# What the inner norm tells the outside world

A pseudopotential replaces an orbital near the nucleus by a smooth one. The region beyond the joining radius $r_c$ learns about this exchange only through the logarithmic derivative $u'/u$ at $r_c$, where $u$ is $r$ times the radial orbital. If that number is right at every energy, the outside cannot detect the substitution.

At the reference energy $\varepsilon$, a smooth join makes it right. What happens when the surroundings shift the energy $E$? Differentiating the radial equation with respect to energy makes the potential drop out and leaves, in atomic units,

$$\frac{d}{dE}\left(\frac{u'}{u}\right)_{r_c}=-\frac{2}{u(r_c)^2}\int_0^{r_c}u^2\,dr .$$

The integral is the inner norm. The energy slope at the boundary therefore measures how much of the orbital lies inside it, and nothing about how it is arranged there.

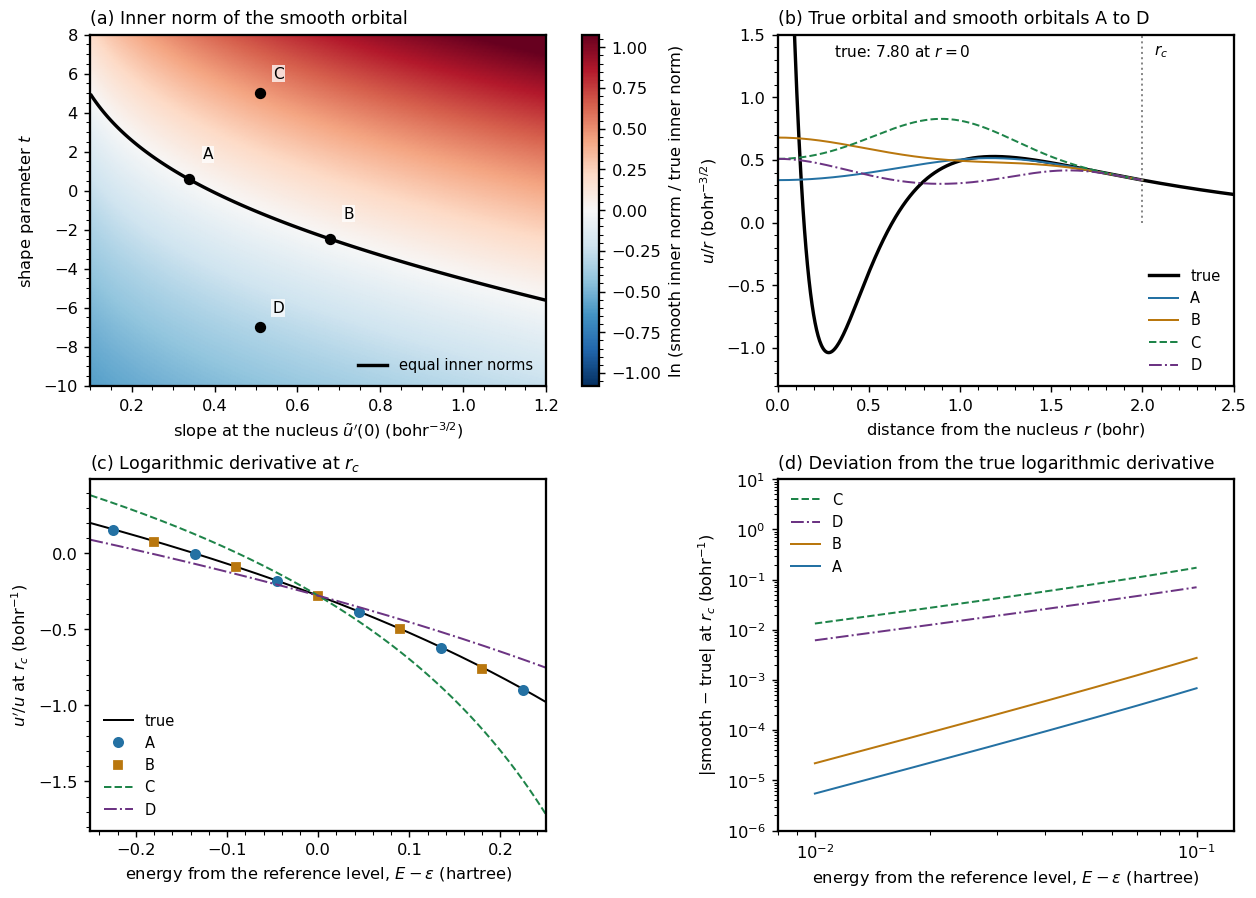

The figure shows this for the third $s$ state of a non-relativistic model atom with nuclear charge 14, not fitted to any element. Each point in (a) is one smooth orbital. In (b), C and D start from the same value at the nucleus, while A and B start a factor of two apart. Yet in (c) it is A and B that follow the true curve together, and C and D that part company. The pairing is decided by the black line in (a), not by the value at the nucleus.

## Reading a norm from the boundary

The identity can be run backwards, to weigh the hidden part of an orbital from outside. In (d), orbital C deviates by about $0.013$ bohr$^{-1}$ at an energy shift of $0.01$ hartree, so its slope differs from the true one by about $1.3$ bohr$^{-1}$ hartree$^{-1}$. In (c), C falls more steeply, so it holds too much norm.

At $r_c=2$ bohr, panel (b) gives $u/r\approx0.34$, hence $u^2\approx0.46$ bohr$^{-1}$. The excess norm is

$$\tfrac12\times1.3\times0.46\approx0.30 .$$

The true inner norm is $0.52$, so C should have $\ln(0.82/0.52)\approx0.46$. Compare this with the colour beneath C in (a). The same steps predict the colour beneath D, with the sign again taken from (c).

## What remains on the line

Equal norms remove the error that is linear in the energy shift. Across the single decade of energy in (d), C and D climb by about one decade. Count the decades for A and B: that is the order of the first error left over.

The lines for A and B are nearly parallel but do not coincide. Norm conservation fixes the order of the remaining error; its size still depends on which orbital was chosen along the black line.